# Release time of a TEOS oxide layer through a 200 nm access hole

## Problem

A flat disc lies on a sacrificial layer of TEOS oxide, silicon dioxide deposited from tetraethyl orthosilicate. One access hole at the centre passes through the disc and the oxide down to the substrate. Aqueous HF enters through this hole and etches the oxide outward between the disc and the substrate. The disc is released when the circular etch front reaches its rim.

The system is a model. Its data are:

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Hole diameter | $2a$ | 200 nm | given |
| Disc radius | $R$ | 100 µm | given |
| HF concentration at the hole radius | $C_b$ | 10000 mol/m³ | given |
| Rate coefficient of the front | $k$ | 3 × 10⁻¹² m⁴/(mol s) | assumed |
| Diffusion coefficient of HF in the cavity | $D$ | 1.5 × 10⁻⁹ m²/s | assumed |
| SiO₂ formula units per oxide volume | $n$ | 36000 mol/m³ | assumed |

The overall reaction is

$$\mathrm{SiO_2 + 6\,HF \rightarrow H_2SiF_6 + 2\,H_2O}.$$

Find:

1. the release time;
2. the HF concentration at the front and the front speed at the moment of release;
3. the width of the oxide ring that remains if the etch is stopped at the time estimated without diffusion;
4. the front radius at which the speed has fallen to half its initial value;
5. the release time after doubling $k$ alone, and after doubling $C_b$ alone.

**Premises.**

- The disc and the substrate are inert and impermeable. The oxide has uniform thickness $h$, and the front is a vertical cylinder of radius $r$, with $r=a$ at $t=0$.
- The front obeys first-order kinetics, $\mathrm{d}r/\mathrm{d}t = kC_s$, where $C_s$ is the HF concentration at the front. Thus $k$ is a speed per concentration.
- The concentration depends on the radial coordinate $\rho$ alone and is held at $C_b$ at $\rho=a$.
- HF moves by diffusion with constant $D$. At each front position the profile is the steady one, so changes in stored HF and transport by liquid flow are left out of the balance.
- Temperature, $k$ and $C_b$ stay constant during the etch.

## Solution

### Result

Let $\beta = 6n$ be the amount of HF consumed per volume of oxide. The time at which the front reaches radius $r$ is

$$t(r)=\frac{1}{kC_b}\left[\,r-a+\frac{\beta k}{D}\left(\frac{r^2}{2}\ln\frac{r}{a}-\frac{r^2-a^2}{4}\right)\right].$$

For the disc described above, the answers are:

1. The release time is 3791 s, or 63.2 min.
2. At release the front concentration is 7702 mol/m³ and the front speed is 23.1 nm/s.
3. The remaining ring is 10.8 µm wide.
4. The speed is halved at a front radius of 290 µm.
5. Doubling $k$ gives 2126 s; doubling $C_b$ gives 1896 s.

### Proof of the formula

**Diffusion to the front.** Let $N$ be the molar flow of HF, in mol/s, outward through a cylinder of radius $\rho$ and height $h$. Fick's law gives

$$N=-2\pi\rho hD\,\frac{\mathrm{d}C}{\mathrm{d}\rho}.$$

In the steady profile no HF accumulates between the hole and the front, so $N$ is independent of $\rho$. Integration from $a$ to $r$ yields

$$C_b-C_s=\frac{N}{2\pi hD}\ln\frac{r}{a}.$$

**Consumption at the front.** The front removes oxide volume at the rate $2\pi rh\,\mathrm{d}r/\mathrm{d}t$. Each unit of this volume consumes $\beta$, hence

$$N=2\pi rh\,\beta\,\frac{\mathrm{d}r}{\mathrm{d}t}=2\pi rh\,\beta kC_s.$$

**Concentration at the front.** Inserting this flow in the diffusion result cancels $h$:

$$C_b-C_s=\frac{\beta k}{D}\,r\ln\frac{r}{a}\;C_s .$$

With the length $\ell=D/(\beta k)$, this becomes

$$C_s=\frac{C_b}{1+\dfrac{r}{\ell}\ln\dfrac{r}{a}},\qquad
\frac{\mathrm{d}r}{\mathrm{d}t}=\frac{kC_b}{1+\dfrac{r}{\ell}\ln\dfrac{r}{a}} .$$

**Integration over the front path.** Separating the variables gives

$$kC_b\,t=\int_a^r\left(1+\frac{\rho}{\ell}\ln\frac{\rho}{a}\right)\mathrm{d}\rho .$$

Integration by parts evaluates the second term:

$$\int_a^r\rho\ln\frac{\rho}{a}\,\mathrm{d}\rho
=\frac{r^2}{2}\ln\frac{r}{a}-\int_a^r\frac{\rho}{2}\,\mathrm{d}\rho
=\frac{r^2}{2}\ln\frac{r}{a}-\frac{r^2-a^2}{4}.$$

Substitution, with $1/\ell=\beta k/D$, gives the stated formula. ∎

**Planar limit.** For a short undercut $\delta=r-a$ with $\delta/a\to0$, the last expression tends to $\delta^2/2$ to leading order. The time then takes the linear-parabolic form $t=[\delta+\delta^2/(2\ell)]/(kC_b)$ of a straight channel.

### Evaluation

**Parameters.** The hole radius is $a$ = 100 nm. The reaction consumes 6 mol of HF per mole of SiO₂, so

$\beta$ = 6 × 36000 mol/m³ = 2.16 × 10⁵ mol/m³.

The initial front speed is

$kC_b$ = (3 × 10⁻¹² m⁴/(mol s)) × (10000 mol/m³) = 30.0 nm/s.

The length that compares diffusion with reaction is

$\ell=D/(\beta k)$ = 2.315 mm.

Its unit follows from (m²/s)/[(mol/m³)(m⁴/(mol s))] = m.

**1. Release time.** The formula splits into a reaction term and a diffusion term:

$$t_1=\frac{R-a}{kC_b},\qquad
t_2=\frac{1}{\ell\,kC_b}\left(\frac{R^2}{2}\ln\frac{R}{a}-\frac{R^2-a^2}{4}\right).$$

The reaction term is

$t_1$ = (99.90 µm)/(30.0 nm/s) = 3330 s.

The bracket in $t_2$ equals 3.204 × 10⁴ µm². Division by $\ell$ gives an equivalent length of 13.84 µm, and division by the initial speed gives

$t_2$ = 461.4 s.

The release time is therefore

$t(R)=t_1+t_2$ = 3791 s.

Diffusion contributes 12.2 % of it. The same split at smaller front radii is:

| Front radius (µm) | Reaction term (s) | Diffusion term (s) | Total (s) |
|---|---|---|---|
| 25.0 | 830.0 | 22.60 | 852.6 |
| 50.0 | 1663 | 102.9 | 1766 |
| 100 | 3330 | 461.4 | 3791 |

From the first row to the last, the reaction term grows by a factor of 4.01 and the diffusion term by a factor of 20.4.

**2. State of the front at release.** The dimensionless diffusion load at the rim is

$(R/\ell)\ln(R/a)$ = 0.298.

The concentration formula gives $C_s$ = 7702 mol/m³. Multiplication by $k$ gives a front speed of 23.1 nm/s, which is 77.0 % of the initial speed.

**3. Ring left by the estimate without diffusion.** Leaving out diffusion gives the time $t_1$. The front radius $r_1$ actually reached in the model at that time satisfies

$$r_1-a+\frac{1}{\ell}\left(\frac{r_1^2}{2}\ln\frac{r_1}{a}-\frac{r_1^2-a^2}{4}\right)=R-a .$$

The numerical root is $r_1$ = 89.19 µm. The disc is still attached by a ring of width $R-r_1$ = 10.8 µm.

Stopping the etch at $t_1$ leaves this ring because diffusion delays the front, as the plot of the time $t(r)$ with and without the diffusion term shows for a hole diameter of 200 nm, $C_b$ = 10000 mol/m³ and the tabulated $k$, $D$ and $n$. The horizontal line at $t_1$ meets the curve without diffusion at the rim, $r=R$, but the curve with diffusion already at $r_1$. The distance between these two crossings is the width of the ring.

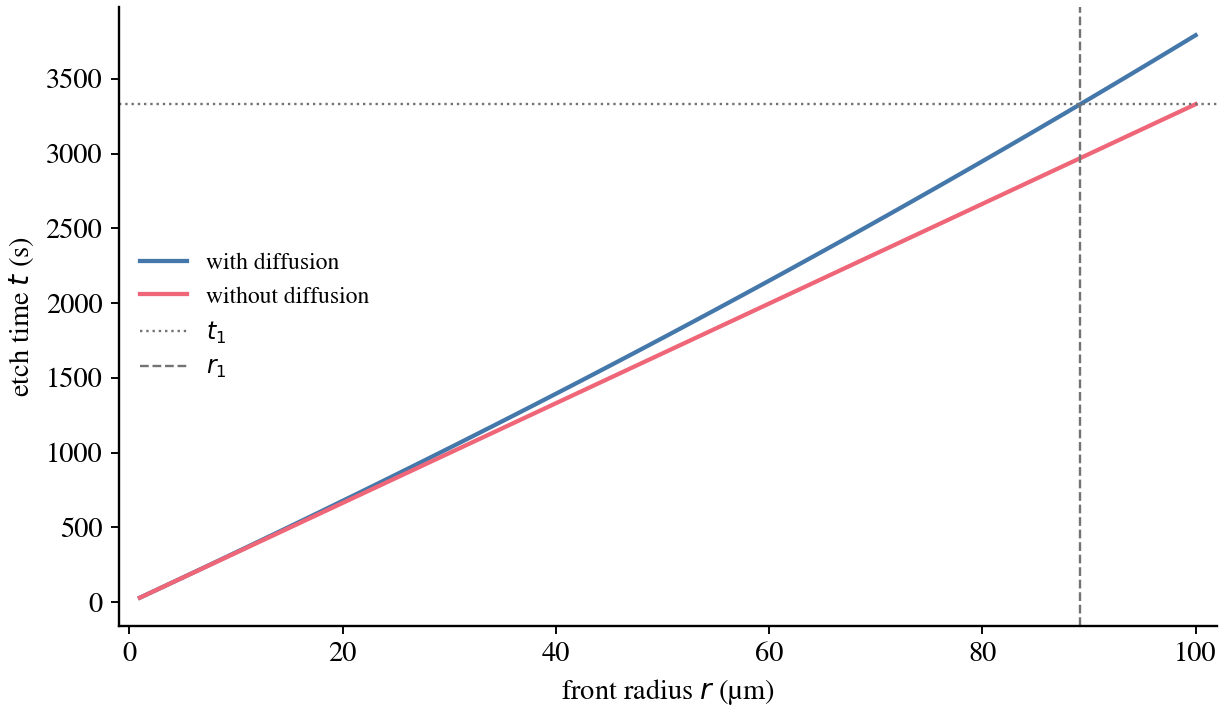

**4. Radius of half speed.** The speed is half of $kC_b$ when $r\ln(r/a)=\ell$. Setting $r=a\,e^{w}$ turns this condition into $w\,e^{w}=\ell/a$. Its positive solution is $w=W(\ell/a)$, where $W$ is the principal branch of the Lambert function. Since $a\,e^w=\ell/w$,

$$r_{1/2}=\frac{\ell}{W(\ell/a)} .$$

This gives $r_{1/2}$ = 290 µm. It exceeds $R$, so the disc is released before the speed has halved.

**5. Doubling $k$ or $C_b$.** Written without $\ell$, the diffusion term is

$$t_2=\frac{\beta}{DC_b}\left(\frac{R^2}{2}\ln\frac{R}{a}-\frac{R^2-a^2}{4}\right).$$

It does not contain $k$. Doubling $k$ therefore halves $t_1$ alone:

$t_1/2+t_2$ = 2126 s.

Both terms are proportional to $1/C_b$. Doubling $C_b$ at fixed $k$, $D$ and $\beta$ halves their sum:

$(t_1+t_2)/2$ = 1896 s.

Doubling the concentration thus shortens the release more than doubling the rate coefficient, by $t_2/2$ = 230.7 s.

### Bound on the stored HF

The steady profile falls from $C_b$ at the hole to $C_s$ at the front. The region cleared of oxide has volume $V=\pi(r^2-a^2)h$, so the HF stored in it is at most $C_bV$. Clearing that volume has consumed $\beta V$. The ratio of stored to consumed HF is therefore at most

$C_b/\beta$ = 4.6 %.